# Darrieus–Landau growth rate of a premixed flame: the two-variable model

## Statement

A thin, nearly planar premixed flame burns into unburned gas of density $\rho_u$ and leaves burned gas of density $\rho_b$. Let $s=\rho_u/\rho_b>1$, and let the burning speed $S_L$, measured normal to the front relative to the unburned gas, be constant. Without gravity, a small wrinkle of wavenumber $k$ has the growing solution $e^{\omega_+t}$ with

$$\omega_+=kS_L\,\Lambda_+,\qquad \Lambda_+=\frac{\sqrt{s^3+s^2-s}-s}{s+1}.$$

The smallest model has two variables: the wrinkle amplitude $A$ and a scaled rate of change $B$. With the dimensionless time $\tau=kS_Lt$,

$$\frac{d}{d\tau}\begin{pmatrix}A\\B\end{pmatrix}=H\begin{pmatrix}A\\B\end{pmatrix},\qquad H=\begin{pmatrix}0&q\\q&-p\end{pmatrix},\qquad q=\sqrt{\frac{s(s-1)}{s+1}},\quad p=\frac{2s}{s+1}.$$

Its larger eigenvalue is $\Lambda_+$. The other is

$$\Lambda_-=-\frac{\sqrt{s^3+s^2-s}+s}{s+1}<0.$$

A wrinkle that starts with amplitude $A_0$ and zero rate of change evolves as

$$A(t)=A_0\,\frac{\Lambda_+e^{\Lambda_-\tau}-\Lambda_-e^{\Lambda_+\tau}}{\Lambda_+-\Lambda_-}.$$

## Premises and conventions

The model cabinet is a slot between parallel walls at $x=0$ and $x=W$, unbounded along $y$ and uniform in the third direction. The walls are impermeable and exert no friction. The flow on each side of the front is inviscid and has constant density. The unburned gas is free of vorticity, and its disturbance vanishes far upstream.

The frame moves with the unperturbed flame. Unburned gas occupies $y<0$ and flows in the $+y$ direction at $S_L$. Burned gas occupies $y>0$ and, by mass conservation, flows in the same direction at $sS_L$. The front is

$$y=\eta(x,t)=A(t)\cos kx,\qquad k=\frac{n\pi}{W},\quad n=1,2,\ldots$$

All equations are kept to first order in the disturbance, which requires $k|A|\ll1$. A dot denotes $d/dt$. The velocity components along $x$ and $y$ are $u$ and $v$, and $P$ is the pressure disturbance.

## Proof

### Flow on the two sides

In the unburned gas, a potential flow that decays upstream is

$$v_u=a(t)e^{ky}\cos kx,\qquad u_u=-a(t)e^{ky}\sin kx.$$

The linearized momentum equation gives its pressure:

$$P_u=-\rho_u\left(\frac{\dot a}{k}+S_La\right)e^{ky}\cos kx.$$

The burned gas carries a potential part $b$ and a vortical part $f$, which moves with the mean flow:

$$v_b=\left[b(t)e^{-ky}+f\!\left(t-\frac{y}{sS_L}\right)\right]\cos kx,$$

$$u_b=\left[b(t)e^{-ky}+\frac{1}{ksS_L}f'\!\left(t-\frac{y}{sS_L}\right)\right]\sin kx.$$

Here $f'$ is the derivative with respect to the argument. The second line follows from the first by $\partial_xu_b+\partial_yv_b=0$. The vortical part is carried without change, so it needs no pressure gradient. The potential part gives

$$P_b=\rho_b\left(\frac{\dot b}{k}-sS_Lb\right)e^{-ky}\cos kx.$$

Both horizontal velocities contain $\sin kx$ and vanish at the walls.

### Four conditions at the front

To first order, the front moves normal to itself at $\dot\eta$.

1. Constant burning speed requires $v_u=\dot\eta$ at $y=0$, hence $a=\dot A$.
2. Mass conservation then requires $v_b=\dot\eta$, hence $b+f=\dot A$.
3. Tangential velocity is continuous: $u_u+S_L\partial_x\eta=u_b+sS_L\partial_x\eta$. This gives
$$a+b+\frac{\dot f}{ksS_L}=(s-1)kS_LA.$$
4. The mass flux and both relative normal velocities keep their unperturbed values. Conservation of normal momentum therefore leaves the pressure jump unchanged, so $P_u=P_b$ at $y=0$:
$$-s(\dot a+kS_La)=\dot b-skS_Lb.$$

### Elimination

Insert $a=\dot A$ and $f=\dot A-b$ into conditions 3 and 4. After condition 3 is multiplied by $ksS_L$, they read

$$\ddot A+skS_L\dot A-\dot b+skS_Lb=s(s-1)k^2S_L^2A,$$

$$s\ddot A+skS_L\dot A+\dot b-skS_Lb=0.$$

Their sum contains no $b$:

$$(s+1)\ddot A+2skS_L\dot A-s(s-1)k^2S_L^2A=0.$$

Define $B=\dot A/(qkS_L)$, which is a length like $A$. Then $dA/d\tau=qB$. Division of the second-order equation by $(s+1)k^2S_L^2$ gives $dB/d\tau=qA-pB$. These two equations are the matrix model.

The characteristic equation of $H$ is

$$\Lambda^2+\frac{2s}{s+1}\Lambda-\frac{s(s-1)}{s+1}=0,$$

and its roots are $\Lambda_\pm$. Their product is $-q^2<0$ for $s>1$, so one root is positive and the other negative. The combination of $e^{\Lambda_+\tau}$ and $e^{\Lambda_-\tau}$ with $A=A_0$ and $dA/d\tau=0$ at $\tau=0$ is the stated $A(t)$.

### The flow belonging to each root

For $A\propto e^{\Lambda\tau}$, the conditions give the amplitudes at the front

$$b=\frac{s\Lambda(\Lambda+1)}{s-\Lambda}\,kS_LA,\qquad f=-\frac{(s+1)\Lambda^2}{s-\Lambda}\,kS_LA.$$

The denominator does not vanish, because the left side of the characteristic equation equals $s(s+1)$ at $\Lambda=s$. For $t\ge0$, the front fixes $f$ at nonnegative arguments. Its values at negative arguments describe the vorticity initially present in the burned gas. They may be continued smoothly to zero, so the decaying root also belongs to a flow that is bounded downstream at every finite time.

The four conditions can also be written as a homogeneous system for $A,a,b,f$. With velocities in units of $kS_L$ and time dependence $e^{\Lambda\tau}$, its determinant is

$$\frac{s-\Lambda}{s}\left[(s+1)\Lambda^2+2s\Lambda-s(s-1)\right].$$

The additional root $\Lambda=s$ has $A=a=0$ and $f=-b$. Both burned-gas parts then vary as $e^{-ky}$ and cancel everywhere, so this root represents no motion.

## Numbers for the model cabinet

The slot has width $W=$ 1.2 m. For the lean silane–air mixture, the model takes an assumed density ratio $s=$ 5 and an assumed burning speed $S_L=$ 0.5 m/s. The results below belong to this model mixture.

For the lowest wrinkle, $n=1$, the wavenumber is $k=\pi/W=$ 2.62 m⁻¹. The matrix elements are $q=$ 1.83 and $p=$ 1.67, and the eigenvalues are $\Lambda_+=$ 1.174 and $\Lambda_-=$ −2.840.

The growth rate is therefore $\omega_+=$ 1.54 s⁻¹, and the time for growth by a factor $e$ in the growing solution is 0.651 s.

Let the wrinkle start with $A_0=$ 5 mm and $\dot A=0$. After 0.8 s its amplitude is 12.2 mm. The largest front slope is then $kA=$ 0.0319, which is below one tenth. The growing exponential alone enters with the factor $-\Lambda_-/(\Lambda_+-\Lambda_-)=$ 0.708, because part of the initial wrinkle belongs to the decaying solution.

## Comparison with the general statement

The walls enter the proof through the allowed values $k=n\pi/W$. For an unbounded planar flame, the same fields and front conditions hold with any $k>0$. The two-variable model therefore gives the general growth rate, with no correction for the number of variables. A wrinkle composed of several cosine modes gives one independent copy of $H$ for each mode, since the first-order equations do not couple different wavenumbers.

The table compares the larger eigenvalue from numerical diagonalization of $H$ with the general expression for $\omega_+/(kS_L)$.

| Density ratio $s$ | Eigenvalue of $H$ | General expression |
|---:|---:|---:|
| 2 | 0.387426 | 0.387426 |
| 5 | 1.17360 | 1.17360 |
| 8 | 1.75919 | 1.75919 |

Two limits follow from the general expression:

$$\frac{\Lambda_+}{s-1}\to\frac12\quad(s\to1),\qquad \frac{\Lambda_+}{\sqrt s}\to1\quad(s\to\infty).$$

The first shows that the growth rate vanishes with the density difference. In the matrix, the coupling $q$ vanishes at $s=1$, so an initial wrinkle with $\dot A=0$ then keeps its amplitude.

## Consequences for a flame in the cabinet

**Travel per factor of growth.** During the time $1/\omega_+$, the unperturbed flame advances relative to the unburned gas by

$$\frac{S_L}{\omega_+}=\frac{W}{n\pi\Lambda_+}.$$

This distance does not depend on the burning speed. For $n=1$ in the model cabinet it is 0.325 m, less than the slot width. At fixed $s$, a faster mixture shortens the growth time but leaves the growth per distance unchanged.

**Bound on the amplitude.** Since $H$ is real and symmetric,

$$\frac{d}{d\tau}(A^2+B^2)=2\begin{pmatrix}A&B\end{pmatrix}H\begin{pmatrix}A\\B\end{pmatrix}\le2\Lambda_+(A^2+B^2).$$

For an initial state with $B=0$, this gives $|A(t)|\le|A_0|e^{\omega_+t}$. At 0.8 s the bound is 17.1 mm, above the amplitude calculated for the same time.

The plot below shows the amplitude, its growing exponential alone and the bound for $n=1$, with $W=$ 1.2 m, $s=$ 5, $S_L=$ 0.5 m/s and $A_0=$ 5 mm held fixed. The amplitude starts with zero slope at the same value as the bound, then falls below it and approaches the growing exponential from above as the decaying solution dies out.

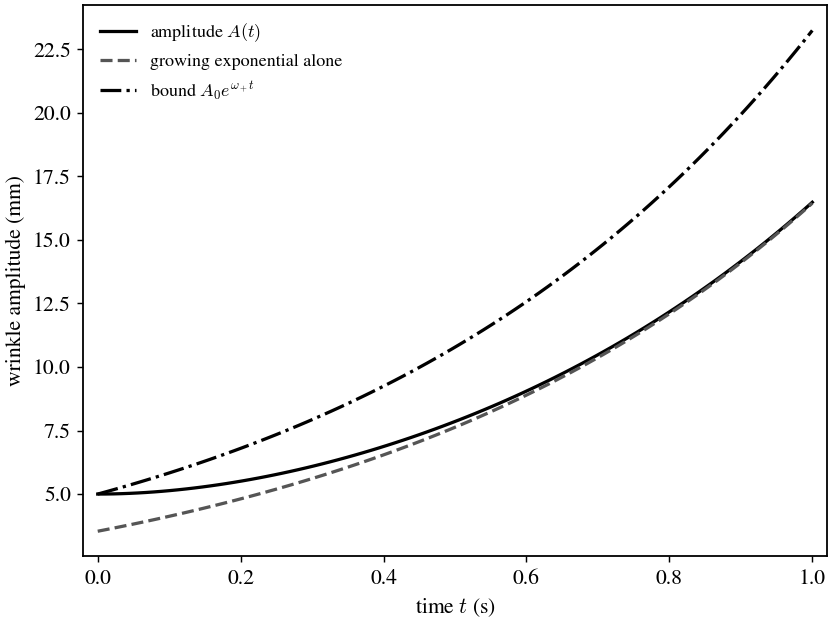

**Burning rate.** At constant $S_L$, the mass of mixture consumed per unit time is proportional to the front length in the slot. Averaging over the width gives, to leading order in the slope,

$$\frac1W\int_0^W\sqrt{1+k^2A^2\sin^2kx}\,dx-1\simeq\frac{k^2A^2}{4}.$$

At 0.8 s the consumption rate exceeds that of the flat flame by 0.0254 %. While the slope remains small and the growing exponential dominates, this excess grows as $e^{2\omega_+t}$, at twice the rate of the wrinkle amplitude.